# Hole current over a parabolic Schottky barrier

## Premises and conventions

**Lecturer:** A metal fills $x<0$ and a p-type semiconductor fills $x>0$. The contact is planar, the state is steady and the temperature $T$ is uniform. We write $q>0$ for the elementary charge, $k$ for Boltzmann's constant, $\varepsilon=\varepsilon_r\varepsilon_0$ for the static permittivity of the semiconductor and $p(x)$ for the hole density. We adopt four premises.

1. **Uniform doping.** The acceptors have a constant density $N_A$ and are all ionised. The holes obey Boltzmann statistics, $p=N_v\exp[-(E_{Fp}-E_v)/kT]$, where $E_v$ is the valence-band edge, $E_{Fp}$ the hole quasi-Fermi level and $N_v\gg N_A$ the effective density of states.
2. **Constant mobility.** The holes drift and diffuse with a constant mobility $\mu$ and the diffusion coefficient $D=\mu kT/q$ of the Einstein relation. Electrons, generation, recombination, tunnelling and the image force are left out.
3. **Depletion approximation.** In Poisson's equation the charge density is $-qN_A$ for $0<x<W$ and zero beyond. At $x=W$ the field vanishes and $p=N_A$.
4. **Metal-side equilibrium.** At $x=0$ the level $E_{Fp}$ equals the Fermi level $E_{Fm}$ of the metal. The barrier height $q\phi_B=E_{Fm}-E_v(0)$ does not depend on the bias.

**Student:** Those levels are electron energies, but the carriers are holes. Which way is forward?

**Lecturer:** The bias $V$ is positive when the semiconductor is positive with respect to the metal. It is the voltage across the depletion layer, defined by $E_{Fp}(W)=E_{Fm}-qV$, so a drop along the neutral material is not part of it. The current density $J$ is positive when holes flow from the semiconductor into the metal, in the $-x$ direction. We abbreviate $\eta=qV/kT$.

## Problem 1. The shape of the barrier

*Find the potential energy $U(x)=E_v(W)-E_v(x)$ of a hole in the depletion layer. Express its height, its width and the largest field through the Debye length $L_D=\sqrt{\varepsilon kT/(q^2N_A)}$.*

**Solution.**

**Lecturer:** Start with the height. At $x=W$ the hole density is $N_A$, so premise 1 puts the band edge below the quasi-Fermi level by $q\phi_p=kT\ln(N_v/N_A)$. Hence $E_v(W)=E_{Fm}-qV-q\phi_p$, while premise 4 gives $E_v(0)=E_{Fm}-q\phi_B$. The difference is

$$U(0)=q(V_{bi}-V),\qquad V_{bi}=\phi_B-\phi_p .$$

We take $V_{bi}>0$ and $V<V_{bi}$, so that a hole coming from the bulk has to climb.

**Student:** For the shape I use Gauss's law, $d\mathcal E/dx=-qN_A/\varepsilon$, with $\mathcal E(W)=0$. The field is $\mathcal E=qN_A(W-x)/\varepsilon$, which points away from the metal. The force on a hole is $q\mathcal E=-dU/dx$, and one more integration gives $U=q^2N_A(W-x)^2/(2\varepsilon)$.

**Lecturer:** Now measure the energy in units of $kT$ and call the reduced height $s^2$, with $s>0$:

$$u(x)=\frac{U}{kT}=\frac{(W-x)^2}{2L_D^2},\qquad s^2=u(0)=\frac{q(V_{bi}-V)}{kT}. \tag{1}$$

The width follows from $u(0)=s^2$, and the field is largest at the metal:

$$W=\sqrt2\,L_D\,s,\qquad \mathcal E_{\max}=\frac{qN_AW}{\varepsilon}=\frac{kT}{q}\,\frac{\sqrt2\,s}{L_D}. \tag{2}$$

With $s_0$ for the value of $s$ at zero bias, $s^2=s_0^2-\eta$.

**Student:** You have removed the holes from the layer, and next you want them to carry a current through it.

**Lecturer:** Premise 3 removes them from the charge density that fixes $U$. They remain in the transport equation, which becomes linear in $p$ because $U$ is now a known function. Problem 7 computes what their charge does to the field at zero bias.

## Problem 2. Integrating the transport equation

*Express $J$ through the hole densities at the two ends of the layer, leaving $p(0)$ open.*

**Solution.**

**Lecturer:** The hole current density in the $+x$ direction is $q\mu p\mathcal E-qD\,p'$, where a prime on $p$ or $u$ means $d/dx$. Our $J$ is its negative. The Einstein relation turns $\mu\mathcal E$ into $-Du'$, so

$$J=qD\,(p'+p\,u')=qD\,e^{-u}\,\frac{d}{dx}\left(p\,e^{u}\right). \tag{3}$$

**Student:** The field is strongest near the metal. Why not keep the drift term there and drop diffusion?

**Lecturer:** Try it at zero bias. Equilibrium requires $J=0$, so $pe^u$ is constant and $p=N_Ae^{-u}$. The drift term $qDpu'$ is then nonzero throughout the interior of the layer, and the diffusion term cancels it point by point. Dropping either term would produce a current in equilibrium, so both have to stay.

**Student:** Then I have one equation and two unknown functions, $p(x)$ and $J(x)$.

**Lecturer:** In a steady state without generation or recombination, the continuity equation makes $J$ independent of $x$. Multiply (3) by $e^u$ and integrate from $0$ to $W$, using $u(W)=0$ and $p(W)=N_A$:

$$J\int_0^W e^{u}\,dx=qD\left[N_A-p(0)\,e^{s^2}\right].$$

Dividing by $e^{s^2}$ and by the remaining integral gives

$$J=q\,v_D\left[N_Ae^{-s^2}-p(0)\right],\qquad v_D=\frac{D}{\displaystyle\int_0^W e^{\,u-s^2}dx}. \tag{4}$$

The quantity $v_D$ has the dimension of a velocity, and we call it the diffusion velocity.

**Student:** That integral runs over the whole layer, although the obstacle is the top of the barrier.

**Lecturer:** Its integrand equals $1$ at the top and falls by a factor $e$ for each $kT$ by which $U$ lies below the top. Every slice of the layer enters, with a weight that favours the slices next to the metal. We have not yet used the parabolic form of $u$, so (4) holds for any barrier shape with these end values.

## Problem 3. The closed form

*Evaluate (4) for the parabola (1) with metal-side equilibrium. Use the Dawson function,*

$$F(s)=e^{-s^2}\int_0^s e^{t^2}\,dt ,$$

*and find the hole density inside the layer as well.*

**Solution.**

**Student:** I substitute $t=(W-x)/(\sqrt2L_D)$. Then $u=t^2$, and $t$ runs from $s$ at the metal to $0$ at the edge of the layer. The integral in (4) becomes $\sqrt2L_DF(s)$, so

$$v_D=\frac{D}{\sqrt2\,L_D\,F(s)}. \tag{5}$$

**Lecturer:** Premise 4 fixes the density at the metal to the bias-independent value

$$p(0)=p_m=N_v\,e^{-q\phi_B/kT}.$$

For the other term in (4), insert $N_A=N_ve^{-q\phi_p/kT}$ and $s^2=q(\phi_B-\phi_p-V)/kT$. The potential $\phi_p$ cancels and leaves $N_Ae^{-s^2}=p_me^{\eta}$. Therefore $J=qv_Dp_m(e^\eta-1)$, or in full

$$\boxed{\,J=\frac{qDN_v\,e^{-q\phi_B/kT}}{\sqrt2\,L_D\,F(s)}\left(e^{qV/kT}-1\right)} \tag{6}$$

The current vanishes at $V=0$ and has the sign of $V$, because $F(s)>0$.

**Student:** I object to $N_Ae^{-s^2}$. That is a Boltzmann factor taken across the whole layer, so you have assumed equilibrium in the region where the current flows.

**Lecturer:** It arose from dividing a boundary value by $e^{s^2}$, and we did not set $p(0)$ equal to it. To get the density itself, integrate (3) from $x$ to $W$ and insert (6):

$$p=N_Ae^{-t^2}-p_m\left(e^\eta-1\right)\frac{F(t)}{F(s)}. \tag{7}$$

The first term is the density in equilibrium with the bulk, and the second is the departure from it, proportional to $J$. At $t=0$ this gives $N_A$. At $t=s$ it gives $p_me^\eta-p_m(e^\eta-1)=p_m$, as premise 4 demands.

**Student:** Then take $V\to V_{bi}$. The definition of $F$ gives $F(s)/s\to1$ as $s\to0$, so your current diverges.

**Lecturer:** In that limit $\sqrt2L_DF(s)$ approaches $W$ and $p_me^\eta$ approaches $N_A$. Equation (6) becomes $J\simeq qD(N_A-p_m)/W$, which is Fick's law across a layer of shrinking thickness. Equation (7) becomes a straight line from $p_m$ to $N_A$, with a mean above $N_A/2$. The holes then cancel more than half of the acceptor charge, in contradiction with premise 3. We therefore use (6) with $s^2$ well above $1$.

## Problem 4. The high barrier

*Show that the prefactor $qN_vv_D$ in (6) tends to $q\mu N_v\mathcal E_{\max}$ for large $s$, and find the leading corrections.*

**Solution.**

**Lecturer:** Equation (2) and the Einstein relation give $\mu\mathcal E_{\max}=\sqrt2\,sD/L_D$. Comparing this with (5), we have for every $s>0$

$$v_D=\frac{\mu\,\mathcal E_{\max}}{2sF(s)}. \tag{8}$$

It remains to find $2sF(s)$ for large $s$. In the Dawson integral put $z=1-t^2/s^2$, which is the depth below the top as a fraction of the barrier height:

$$2sF(s)=s^2\int_0^1\frac{e^{-s^2z}}{\sqrt{1-z}}\,dz .$$

**Student:** The integrand is singular at $z=1$. You cannot expand the square root over the whole range.

**Lecturer:** Watson's lemma requires that the factor multiplying $e^{-s^2z}$ be integrable and have a power series at $z=0$, and $(1-z)^{-1/2}$ meets both conditions. The lemma then gives an asymptotic series by termwise integration from $0$ to $\infty$. We have $(1-z)^{-1/2}=1+\tfrac12z+\tfrac38z^2+\dots$, and each power $z^j$ contributes $j!/s^{2j}$. Thus

$$2sF(s)=1+\frac{1}{2s^2}+\frac{3}{4s^4}+O(s^{-6}). \tag{9}$$

The ratio $v_D/(\mu\mathcal E_{\max})$ tends to $1$, and (6) approaches the high-barrier form

$$J_{\rm hb}=q\mu N_v\mathcal E_{\max}\,e^{-q\phi_B/kT}\left(e^{qV/kT}-1\right). \tag{10}$$

By (8), the two currents are related by $J_{\rm hb}=2sF(s)\,J$.

**Student:** The velocity $\mu\mathcal E_{\max}$ is a drift away from the metal, and the forward current flows toward the metal. The direction looks wrong.

**Lecturer:** Split (3) at $x=0$. The drift part of $J$ is $qDp_mu'(0)=-q\mu p_m\mathcal E_{\max}$, which is the term with $-1$ in (10). The diffusion part is the remainder, and for large $s$ at fixed $\eta$ it is $q\mu p_m\mathcal E_{\max}e^\eta$, directed toward the metal. The field appears in the diffusion part because $\mu\mathcal E_{\max}=D/\ell$ with $\ell=kT/(q\mathcal E_{\max})$. The holes diffuse across the length $\ell$, over which the tangent to the barrier at its top drops by $kT$.

**Student:** And under reverse bias the bracket tends to $-1$, so the current should saturate.

**Lecturer:** The bracket saturates, but $\mathcal E_{\max}=\sqrt{2qN_A(V_{bi}-V)/\varepsilon}$ keeps growing. Under strong reverse bias the model gives $J\simeq-q\mu p_m\mathcal E_{\max}$, whose magnitude rises as $\sqrt{V_{bi}-V}$.

## Problem 5. Ideality factor and contact resistivity

*Define the ideality factor $n$ and the zero-bias contact resistivity $\rho_c$ by*

$$\frac1n=\frac{d}{d\eta}\ln\frac{J}{1-e^{-\eta}},\qquad \frac1{\rho_c}=\left.\frac{dJ}{dV}\right|_{V=0}.$$

*Find both from (6).*

**Solution.**

**Student:** The barrier height is fixed, nothing recombines, and the exponent in (6) is $qV/kT$. I expect $n=1$.

**Lecturer:** That would hold for a constant $v_D$, but $v_D$ depends on the bias through $s$. From (5) and (6),

$$\ln\frac{J}{1-e^{-\eta}}=\eta-\ln F(s)+\text{const}.$$

Differentiating the definition of the Dawson function gives $dF/ds=1-2sF$, and $s^2=s_0^2-\eta$ gives $ds/d\eta=-1/(2s)$.

**Student:** Then $1/n=1+(1-2sF)/(2sF)=1/(2sF)$, so

$$n=2sF(s). \tag{11}$$

This is the factor in (8) again, which means $v_D=\mu\mathcal E_{\max}/n$ and $J=J_{\rm hb}/n$.

**Lecturer:** By (9), $n$ exceeds $1$ by about $1/(2s^2)$ for a high barrier. For such a barrier, forward bias weakens the field at the top and lowers $v_D$, so $J/(1-e^{-\eta})=qv_Dp_me^\eta$ grows more slowly than $e^\eta$.

For the resistivity, differentiate $J=qv_Dp_m(e^\eta-1)$ at $V=0$. The term containing the derivative of $v_D$ is multiplied by $e^\eta-1=0$, and the other term gives

$$\rho_c=\frac{kT}{q^2p_m\,v_D(0)}=\frac{\sqrt2\,L_D\,F(s_0)}{q\mu N_v}\,e^{q\phi_B/kT}, \tag{12}$$

where $v_D(0)$ is the diffusion velocity at zero bias.

**Student:** The doping has dropped out of the exponential. Does it no longer affect the contact?

**Lecturer:** It acts through $L_D$ and $s_0$. For large $s_0$ we may replace $v_D(0)$ by $\mu\mathcal E_{\max}$, and then $\rho_c$ is proportional to $(N_AV_{bi})^{-1/2}$ at fixed $\phi_B$, $\mu$ and $T$. Heavier doping makes the barrier steeper and shortens the length $\ell$ that the holes have to cross by diffusion.

## Problem 6. Testing metal-side equilibrium

*Keep $\phi_B$ fixed, but replace $p(0)=p_m$ by the interface law*

$$J=q\,v_R\,[\,p(0)-p_m\,].$$

*Take for $v_R$ the one-way flux per unit density of a Maxwell distribution of holes in a parabolic band of mass $m$. Find the condition under which (6) is recovered.*

**Solution.**

**Student:** This law expresses my objection to premise 4. A net current into the metal needs an excess of holes at the interface, and premise 4 allows none.

**Lecturer:** Then let us compute the excess. With $w$ the velocity component toward the metal,

$$v_R=\sqrt{\frac{m}{2\pi kT}}\int_0^\infty w\,e^{-mw^2/2kT}\,dw=\sqrt{\frac{kT}{2\pi m}}.$$

Equation (4) left $p(0)$ open, so it still applies and reads $J/(qv_D)=p_me^\eta-p(0)$. The interface law reads $J/(qv_R)=p(0)-p_m$. Adding the two eliminates $p(0)$, and we call the resulting current $J_R$:

$$J_R=\frac{q\,p_m\,(e^\eta-1)}{1/v_D+1/v_R}=\frac{J}{1+r},\qquad r=\frac{v_D}{v_R}. \tag{13}$$

Here and below, $J$ is the current (6). It is recovered for $r\ll1$, and the interface lowers it by the fraction $r/(1+r)$. In the opposite limit, $r\gg1$, the mobility drops out and $J_R\to qv_Rp_m(e^\eta-1)$, the thermionic-emission current.

**Student:** Putting (13) back into the interface law, I find

$$\frac{p(0)}{p_m}=1+\frac{r}{1+r}\left(e^\eta-1\right). \tag{14}$$

Even for small $r$, a forward bias with $re^\eta\gg1$ makes $p(0)$ many times $p_m$. Premise 4 is then wrong by a large factor, so how can the current be right?

**Lecturer:** By (4), the current depends on the difference $p_me^\eta-p(0)$. Premise 4 sets that difference to $p_m(e^\eta-1)$, and (14) reduces it by the fraction $r/(1+r)$, whatever the size of $e^\eta$. The condition $r\ll1$ therefore suffices for the current. The density at the interface is close to $p_m$ under the additional condition $r\,|e^\eta-1|\ll1$.

## Problem 7. Testing the field

*(a) At zero bias, restore the holes to Poisson's equation and find the field at the metal. (b) Compare the field needed to drive the current (6) through the neutral semiconductor with $\mathcal E_{\max}$.*

**Solution.**

**Lecturer:** For (a), equilibrium gives $p=N_Ae^{-u}$ for any barrier shape, with $u$ now measured from the distant bulk. The charge density is $-qN_A(1-e^{-u})$, and Poisson's equation becomes

$$u''=\frac{1-e^{-u}}{L_D^2}.$$

Multiply by $u'$ and integrate from the bulk, where $u=u'=0$. The result is $u'^2=2(u-1+e^{-u})/L_D^2$. The height at the metal is still $s_0^2$, so the field $\mathcal E_s$ there, divided by the value (2) at zero bias, is

$$\frac{\mathcal E_s}{\mathcal E_{\max}}=\sqrt{1-\frac{1-e^{-s_0^2}}{s_0^2}}=1-\frac{1}{2s_0^2}+O(s_0^{-4}). \tag{15}$$

**Student:** That is of the same order as the first correction in (9). You kept one term of order $1/s^2$ and discarded another.

**Lecturer:** Yes, and this fixes the meaning of (6). The Dawson function solves the transport problem for the parabola at every $s$, but it contains no correction to the parabola itself. The field in the leading form (10) is unaffected as $s_0\to\infty$, because the ratio (15) tends to $1$.

**Student:** For (b), premise 3 sets the field to zero in the neutral region, yet the same current must flow there. With $p=N_A$ there is no diffusion, so a field $\mathcal E_b=J/(q\mu N_A)$ is needed, counted positive toward the metal.

**Lecturer:** Insert $J=q\mu\mathcal E_{\max}p_m(e^\eta-1)/n$, together with $p_me^\eta=N_Ae^{-s^2}$ and $p_m=N_Ae^{-s_0^2}$:

$$\frac{\mathcal E_b}{\mathcal E_{\max}}=\frac{e^{-s^2}-e^{-s_0^2}}{n}. \tag{16}$$

The field that premise 3 omits is exponentially small compared with $\mathcal E_{\max}$ when both $s^2$ and $s_0^2$ are large.

## Problem 8. A Cu₂O Schottky diode

*Model a metal contact on p-type Cu₂O at 300 K. Use the compiled static dielectric constant 7.5 (Kavoulakis 1997, temperature not stated), taken to apply at this temperature. Assume an acceptor density of 10¹⁴ cm⁻³, a hole mobility of 50 cm²/(V s), a parabolic valence band with a mass of 0.6 electron masses, and a barrier $\phi_B$ of 0.7 V. Find the current at biases of −1 V, 0.1 V and 0.2 V, find the contact resistivity, and evaluate the corrections of Problems 4, 6 and 7.*

**Solution.**

**Student:** A high-frequency dielectric constant of 7.11 is compiled as well (He 2017, temperature not stated). Should moving holes not see that one?

**Lecturer:** The permittivity entered through Gauss's law for a space charge that is constant in time, so the static value applies. The doping, mobility, mass and barrier are assumed, so the numbers that follow belong to this model of the diode.

For a parabolic band with two spin states, and with $h$ for Planck's constant,

$$N_v=2\left(\frac{2\pi mkT}{h^2}\right)^{3/2}.$$

This gives 1.17 × 10¹⁹ cm⁻³, far above $N_A$, as premise 1 requires.

**Student:** Then $\phi_p$ is 0.302 V and $V_{bi}$ is 0.398 V, which lies above all three biases. The Debye length is 327 nm and the diffusion coefficient is 1.29 cm²/s. The equilibrium density at the metal, $p_m$, is 2.03 × 10⁷ cm⁻³.

**Lecturer:** At each bias we take $s$ from (1), the width and field from (2), $n$ from (11), $v_D$ from (5) and $J$ from (6).

| $V$ (V) | $s^2$ | $W$ (nm) | $\mathcal E_{\max}$ (V/cm) | $n$ | $v_D$ (cm/s) | $J$ (A/cm²) |
|---|---|---|---|---|---|---|
| −1 | 54.1 | 3400 | 8210 | 1.010 | 4.07 × 10⁵ | −1.32 × 10⁻⁶ |
| 0 | 15.4 | 1820 | 4380 | 1.036 | 2.12 × 10⁵ | 0 |
| 0.1 | 11.5 | 1570 | 3790 | 1.051 | 1.81 × 10⁵ | 2.75 × 10⁻⁵ |
| 0.2 | 7.67 | 1280 | 3090 | 1.086 | 1.42 × 10⁵ | 0.00106 |

Equation (12) gives a contact resistivity of 3.76 × 10⁴ Ω cm². The zero-bias current scale $qp_mv_D(0)$ is 6.88 × 10⁻⁷ A/cm². At −1 V the magnitude of the current is 1.92 times this scale, which is the lack of saturation found in Problem 4.

**Student:** Would the high-barrier form have been enough?

**Lecturer:** At 0.2 V, equation (10) gives 0.00115 A/cm². The Dawson factor $1/n$ lowers this by 8.0 %. At −1 V the barrier is higher and the reduction is 0.94 %.

**Student:** Those reductions have to be weighed against the interface. The velocity $v_R$ is 3.47 × 10⁶ cm/s, so $r$ is 0.041 at 0.2 V and 0.12 at −1 V. By (13), the interface lowers the current by 3.9 % and 10 % respectively.

**Lecturer:** So at 0.2 V the Dawson correction is the larger of the two, and at −1 V the interface correction is the larger. Reverse bias raises $s$, which brings $n$ toward $1$, and it raises the field, which increases $r$. The forward case also illustrates your objection in Problem 6: by (14), $p(0)$ is 91 times $p_m$, although the current changes by less than a twentieth.

To weigh the Dawson factor against the interface at every bias from −1 V to 0.2 V, we plot the reduction $1-1/n$ from (10) to (6) and the further reduction $r/(1+r)$ from (6) to (13), for the model diode at 300 K with $N_A$ = 10¹⁴ cm⁻³ and $\phi_B$ = 0.7 V. As the bias rises, the barrier becomes lower and its field weaker, so the Dawson correction grows while the interface correction falls. The curves cross near 0.1 V, where each lowers the current by about 5 %.

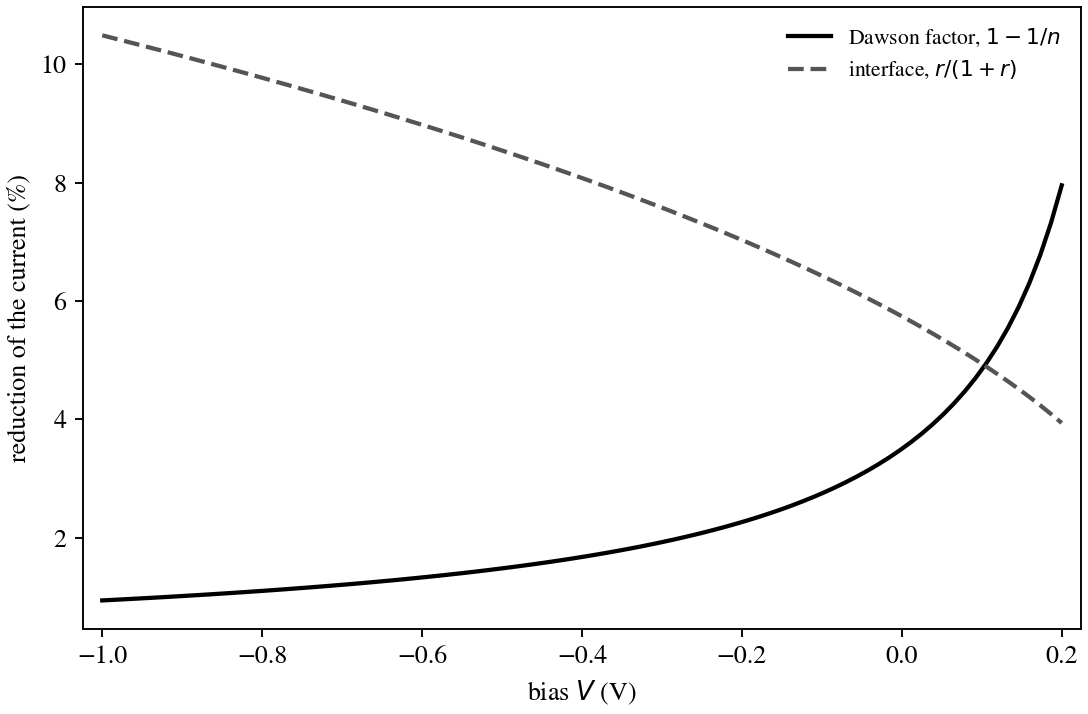

**Student:** That leaves the field. At zero bias, (15) says that the charge of the holes lowers the field at the metal by 3.3 %, while the Dawson factor lowers $v_D$ below $\mu\mathcal E_{\max}$ by 3.5 %. At 0.2 V, (16) puts the field in the neutral region at 4.3 × 10⁻⁴ of $\mathcal E_{\max}$.

**Lecturer:** At every bias in the table, $s^2$ exceeds 7 and $r$ is below 1/7, so the barrier is high and the drift-diffusion term $1/v_D$ is the larger part of the denominator in (13). Under premises 1 to 4, the model Cu₂O diode carries 0.00106 A/cm² at a forward bias of 0.2 V, with an ideality factor of 1.086.